# Overhauser limit for a spin-1/2 nucleus under saturated electron resonance

A nuclear spin that exchanges spin with electrons through the contact interaction does not settle at its thermal polarization while the electron resonance is driven. When contact flip-flops dominate nuclear relaxation and the electron resonance is fully saturated, the magnitude of the nuclear polarization is

$$
|P|=\tanh\frac{\hbar|\omega_e-\omega_n|}{2k_BT},
$$

where $\omega_e$ and $\omega_n$ are signed precession frequencies. This page derives the result for mobile electrons in a doped semiconductor, adds incomplete saturation and leakage, and finds the effect on the width of the nuclear bath field.

## Conventions and premises

The magnetic field $B>0$ points along $+z$. Spin operators $\mathbf S$ (electron) and $\mathbf I$ (nucleus) are dimensionless and both have spin 1/2. A magnetic moment is $\gamma\hbar$ times its spin operator, with $\gamma$ signed. The Zeeman Hamiltonian is therefore

$$
H_Z=\hbar\omega_eS_z+\hbar\omega_nI_z,\qquad \omega_e=-\gamma_eB,\quad \omega_n=-\gamma_nB .
$$

The Heisenberg equation gives $\dot I_x=i\omega_n[I_z,I_x]=-\omega_nI_y$ and $\dot I_y=\omega_nI_x$. A positive frequency is thus a counterclockwise precession about $+z$. Arrows denote spin projections, not energies: $\uparrow$ means $+1/2$. The nuclear polarization is

$$
P=p_\uparrow-p_\downarrow=2\langle I_z\rangle .
$$

The premises are:

1. **Electron orbitals.** Both electron spin species have the same orbital states $k$, with orbital energies $\varepsilon_k$. The Zeeman energy is counted separately.
2. **Orbital temperature.** Each species has a Fermi distribution in orbital energy at the lattice temperature $T$, also under microwave drive:

$$
f_\sigma(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu_\sigma)/k_BT}+1}.
$$

3. **Weak contact coupling.** Flip-flops follow Fermi's golden rule. Mean hyperfine shifts of the Zeeman energies are left out.
4. **Independent nuclei.** Each nucleus is described by its populations $p_\uparrow$ and $p_\downarrow$, without correlations between nuclei.

The two chemical potentials $\mu_\uparrow$ and $\mu_\downarrow$ may differ. They carry the state of the electron spins, while $T$ describes the orbital motion.

## Step 1: what the contact interaction allows

For a nucleus at $\mathbf R$, the contact interaction is $V=a\,\delta(\mathbf r-\mathbf R)\,\mathbf S\cdot\mathbf I$, with a real coupling constant $a$. With $S_\pm=S_x\pm iS_y$ and the same definition for $I_\pm$,

$$
\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12\left(S_+I_-+S_-I_+\right).
$$

The first term leaves both spin projections unchanged. The second exchanges them:

$$
(e\uparrow,n\downarrow)\;\longleftrightarrow\;(e\downarrow,n\uparrow).
$$

The Zeeman energy of the left state is $\hbar(\omega_e-\omega_n)/2$, and that of the right state is $-\hbar(\omega_e-\omega_n)/2$. Going from left to right, the spins release

$$
\Delta=\hbar(\omega_e-\omega_n).
$$

Energy conservation requires the orbital motion to take up this energy. An electron that starts in $k$ with spin up ends in $k'$ with spin down, where

$$
\varepsilon_{k'}=\varepsilon_k+\Delta .
$$

If $\Delta$ is negative, the orbital motion supplies energy instead. The same equation covers both cases.

## Step 2: the ratio of the nuclear flip rates

Let $W_+$ be the rate at which a down nucleus turns up, and $W_-$ the rate at which an up nucleus turns down. Let $M_{k'k}$ be the orbital matrix element, including the factor from the flip-flop term. The golden rule, with an occupied initial and an empty final electron state, gives

$$
W_+=\frac{2\pi}{\hbar}\sum_{k,k'}|M_{k'k}|^2
f_\uparrow(\varepsilon_k)\left[1-f_\downarrow(\varepsilon_{k'})\right]
\delta(\varepsilon_{k'}-\varepsilon_k-\Delta),
$$

$$
W_-=\frac{2\pi}{\hbar}\sum_{k,k'}|M_{k'k}|^2
f_\downarrow(\varepsilon_{k'})\left[1-f_\uparrow(\varepsilon_k)\right]
\delta(\varepsilon_{k'}-\varepsilon_k-\Delta).
$$

The squared matrix elements agree because $V$ is Hermitian. The Fermi function satisfies

$$
\frac{f_\sigma(\varepsilon)}{1-f_\sigma(\varepsilon)}=e^{-(\varepsilon-\mu_\sigma)/k_BT}.
$$

Each pair of opposite processes therefore has the ratio

$$
\frac{f_\uparrow(\varepsilon_k)[1-f_\downarrow(\varepsilon_{k'})]}
{f_\downarrow(\varepsilon_{k'})[1-f_\uparrow(\varepsilon_k)]}
=\exp\frac{\varepsilon_{k'}-\varepsilon_k+\mu_\uparrow-\mu_\downarrow}{k_BT}.
$$

The delta function replaces $\varepsilon_{k'}-\varepsilon_k$ by $\Delta$. The ratio is then the same for every term of the sums, so it is also the ratio of the sums:

$$
\boxed{\;\frac{W_+}{W_-}=\exp\frac{\Delta+\mu_\uparrow-\mu_\downarrow}{k_BT}\;}
$$

The density of states and the form of $M_{k'k}$ have cancelled. The ratio holds for degenerate and nondegenerate electrons alike, provided that some flip-flop has a nonzero rate.

## Step 3: what saturation does to the electrons

In full thermal equilibrium, the occupation depends on the total energy $\varepsilon\pm\hbar\omega_e/2$ with one common chemical potential. Writing this occupation in terms of orbital energy gives

$$
\mu_\uparrow-\mu_\downarrow=-\hbar\omega_e .
$$

A resonant microwave field flips the electron spin and leaves its orbital state unchanged. If its rate per electron is $R$ in either direction, the net flow from up to down at energy $\varepsilon$ is

$$
R\left[f_\uparrow(1-f_\downarrow)-f_\downarrow(1-f_\uparrow)\right]=R(f_\uparrow-f_\downarrow).
$$

In a steady state this flow balances the other processes that change the electron spin. For a bounded opposing flow, the limit $R\to\infty$ forces $f_\uparrow=f_\downarrow$, and hence $\mu_\uparrow=\mu_\downarrow$. This is full saturation.

A saturation parameter $s$ connects the two cases:

$$
\mu_\uparrow-\mu_\downarrow=-(1-s)\hbar\omega_e,\qquad 0\le s\le1 .
$$

Here $s=0$ is thermal equilibrium and $s=1$ is full saturation. Inserting this difference into the rate ratio gives

$$
\frac{W_+}{W_-}=\exp\frac{\hbar(s\omega_e-\omega_n)}{k_BT}.
$$

## Step 4: the steady nuclear polarization

With contact flip-flops alone, $\dot p_\uparrow=W_+p_\downarrow-W_-p_\uparrow$. Since $p_\uparrow=(1+P)/2$ and $p_\downarrow=(1-P)/2$,

$$
\dot P=(W_+-W_-)-(W_++W_-)P .
$$

Setting $\dot P=0$ and dividing numerator and denominator by $W_-$ gives

$$
P_c(s)=\frac{W_+-W_-}{W_++W_-}
=\tanh\frac{\hbar(s\omega_e-\omega_n)}{2k_BT}.
$$

Two cases follow directly:

$$
P_0=P_c(0)=-\tanh\frac{\hbar\omega_n}{2k_BT},
\qquad
\boxed{\;P_{\rm sat}=P_c(1)=\tanh\frac{\hbar(\omega_e-\omega_n)}{2k_BT}\;}
$$

The first is the Boltzmann polarization of a nucleus with levels $\pm\hbar\omega_n/2$. The second has the magnitude stated at the top of the page.

The signs matter in the second expression. If both frequencies have the same sign, their magnitudes subtract. If they have opposite signs, their magnitudes add.

### A direct check with a flat band

Take a constant density of states and constant matrix elements over the energies that contribute, and let the electrons be degenerate and fully saturated. Set $x=\Delta/k_BT$, and measure orbital energy from the common chemical potential in units of $k_BT$. With $f(u)=1/(e^u+1)$, the rate $W_+$ is proportional to

$$
J_+=\int_{-\infty}^{\infty}f(u)[1-f(u+x)]\,du .
$$

For the reverse rate, the integrand is $f(u+x)[1-f(u)]$, and its integral is $J_-=e^{-x}J_+$. The difference of the two integrands is $f(u)-f(u+x)$, whose integral is $x$. Thus $J_+-J_-=x$, and for $x\neq0$

$$
J_+=\frac{x}{1-e^{-x}},\qquad J_-=\frac{x}{e^x-1},\qquad
\frac{J_+-J_-}{J_++J_-}=\tanh\frac{x}{2}.
$$

The explicit rates reproduce the general result.

## Step 5: leakage

Let a further process relax the nucleus toward $P_0$ at a rate $\Gamma_L$ that does not depend on the electron spin state. Write $\Gamma_c=W_++W_-$ for the contact rate under the drive in use. Then

$$
\dot P=-\Gamma_c\left[P-P_c(s)\right]-\Gamma_L(P-P_0).
$$

The steady state is a weighted mean:

$$
P_\infty=fP_c(s)+(1-f)P_0,\qquad
f=\frac{\Gamma_c}{\Gamma_c+\Gamma_L}.
$$

Here $f$ without an argument is the leakage factor. At constant rates, the deviation from $P_\infty$ decays as $e^{-(\Gamma_c+\Gamma_L)t}$.

This expression also shows in what sense $P_{\rm sat}$ is a limit. The argument of $P_c(s)$ is linear in $s$, and the hyperbolic tangent is monotonic. Therefore $P_c(s)$ lies between $P_0$ and $P_{\rm sat}$, and so does the weighted mean $P_\infty$. If $|\omega_e|>2|\omega_n|$, the triangle inequality gives $|\omega_e-\omega_n|>|\omega_n|$. Then $|P_{\rm sat}|>|P_0|$, and $|P_\infty|$ cannot exceed $|P_{\rm sat}|$.

## Step 6: the high-temperature gain

Define the gain as $G=P_\infty/P_0$, with $\omega_n\neq0$. When $\hbar|\omega_e|$ and $\hbar|\omega_n|$ are small compared with $k_BT$, each hyperbolic tangent may be replaced by its argument. To leading order,

$$
G=\frac{f(s\omega_e-\omega_n)-(1-f)\omega_n}{-\omega_n}
=1-fs\,\frac{\omega_e}{\omega_n}
=1-fs\,\frac{\gamma_e}{\gamma_n}.
$$

For full saturation without leakage, $G=1-\gamma_e/\gamma_n$. Its magnitude differs from $|\gamma_e/\gamma_n|$ by at most 1. When $|\gamma_e/\gamma_n|$ is large compared with 1, the magnitude of the gain is therefore about $|\gamma_e/\gamma_n|$.

Leakage multiplies the change $G-1$ by $f$. Its effect on the total polarization depends on the signs:

- For $\gamma_e/\gamma_n<0$, the gain is positive and falls steadily toward 1 as $fs$ falls to zero.
- For $\gamma_e/\gamma_n>1$, full saturation without leakage reverses the nuclear polarization. As $fs$ falls, the polarization passes through zero at $fs=\gamma_n/\gamma_e$ and then returns to its thermal value.

Away from the high-temperature limit, the gain at $f=s=1$ is smaller in magnitude than $|1-\gamma_e/\gamma_n|$ whenever $|\omega_e-\omega_n|>|\omega_n|$. To see this, differentiate for $z>0$:

$$
\frac{d}{dz}\frac{\tanh z}{z}=\frac{2z-\sinh2z}{2z^2\cosh^2z}<0 .
$$

The larger argument, which belongs to $P_{\rm sat}$, is thus reduced by the larger factor.

## Consequence for the bath field

Consider a probe spin with the diagonal coupling $S_z^{\rm p}\sum_jA_jI_{jz}$ to uncorrelated nuclei of equal polarization $P$. Since $I_{jz}^2=1/4$ and $\langle I_{jz}\rangle=P/2$, each nucleus has the variance $(1-P^2)/4$. The standard deviation of the probe's precession frequency is

$$
\sigma(P)=\frac{\sqrt{1-P^2}}{2\hbar}\Big(\sum_jA_j^2\Big)^{1/2}.
$$

Relative to an unpolarized bath, the width is multiplied by $\sqrt{1-P^2}$. At the Overhauser limit this factor equals $1/\cosh[\hbar(\omega_e-\omega_n)/(2k_BT)]$.

## Numerical illustration: a doped semiconductor at low temperature

Take a model semiconductor with mobile donor electrons and spin-1/2 nuclei at $T=$ 1.5 K and $B=$ 1 T. The assumed electron g-factor is 2, with $\gamma_e=-g_e\mu_B/\hbar$. The assumed nuclear g-factor is −1.1, with $\gamma_n=g_n\mu_N/\hbar$. Under full saturation, the assumed contact relaxation time is $1/\Gamma_c=$ 100 s, and the assumed leakage time is $1/\Gamma_L=$ 400 s. The results belong to this model.

Both gyromagnetic ratios are negative, so both precession frequencies are positive. The formulas above give:

| Quantity | Value |
|---|---|
| $\omega_e/2\pi$ | 28.0 GHz |
| $\omega_n/2\pi$ | 8.38 MHz |
| $\hbar(\omega_e-\omega_n)/(2k_BT)$ | 0.448 |
| Thermal polarization $P_0$ | −1.34 × 10⁻⁴ |
| Overhauser limit $P_{\rm sat}$ | 0.420 |
| Gain without leakage, $P_{\rm sat}/P_0$ | −3130 |
| High-temperature expression $1-\gamma_e/\gamma_n$ | −3340 |
| Leakage factor $f$ | 0.800 |
| Polarization with leakage, $P_\infty$ | 0.336 |
| Gain with leakage, $P_\infty/P_0$ | −2500 |
| Build-up time $1/(\Gamma_c+\Gamma_L)$ | 80 s |
| Bath-width factor $\sqrt{1-P_\infty^2}$ | 0.942 |

The negative gain is the polarization reversal derived for gyromagnetic ratios of equal sign. With leakage included, the driven model bath reaches a polarization of 33.6 percent.

The magnitude of the nuclear polarization is plotted against temperature for full saturation without leakage and for thermal equilibrium, with $B=$ 1 T, $g_e=$ 2 and $g_n=$ −1.1 held fixed. At high temperature the Overhauser limit follows its linearized form $\hbar(\omega_e-\omega_n)/(2k_BT)$ and stays a constant factor above the thermal polarization. On cooling it levels off at 1 while the thermal polarization keeps rising, so the gain shrinks.

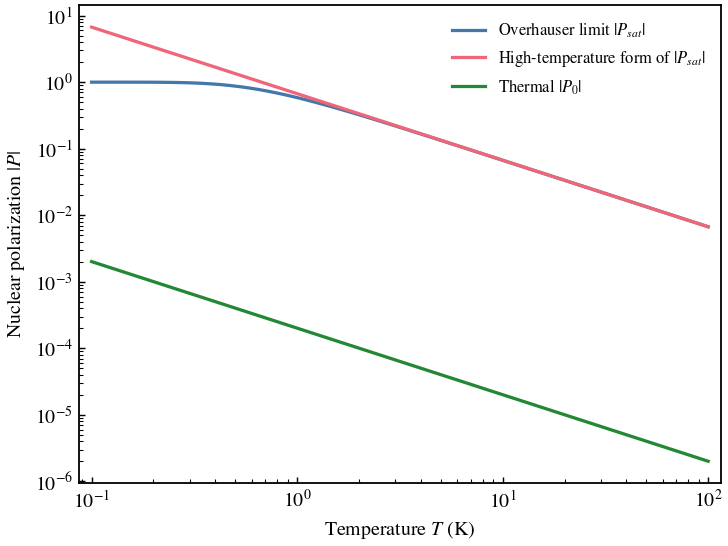

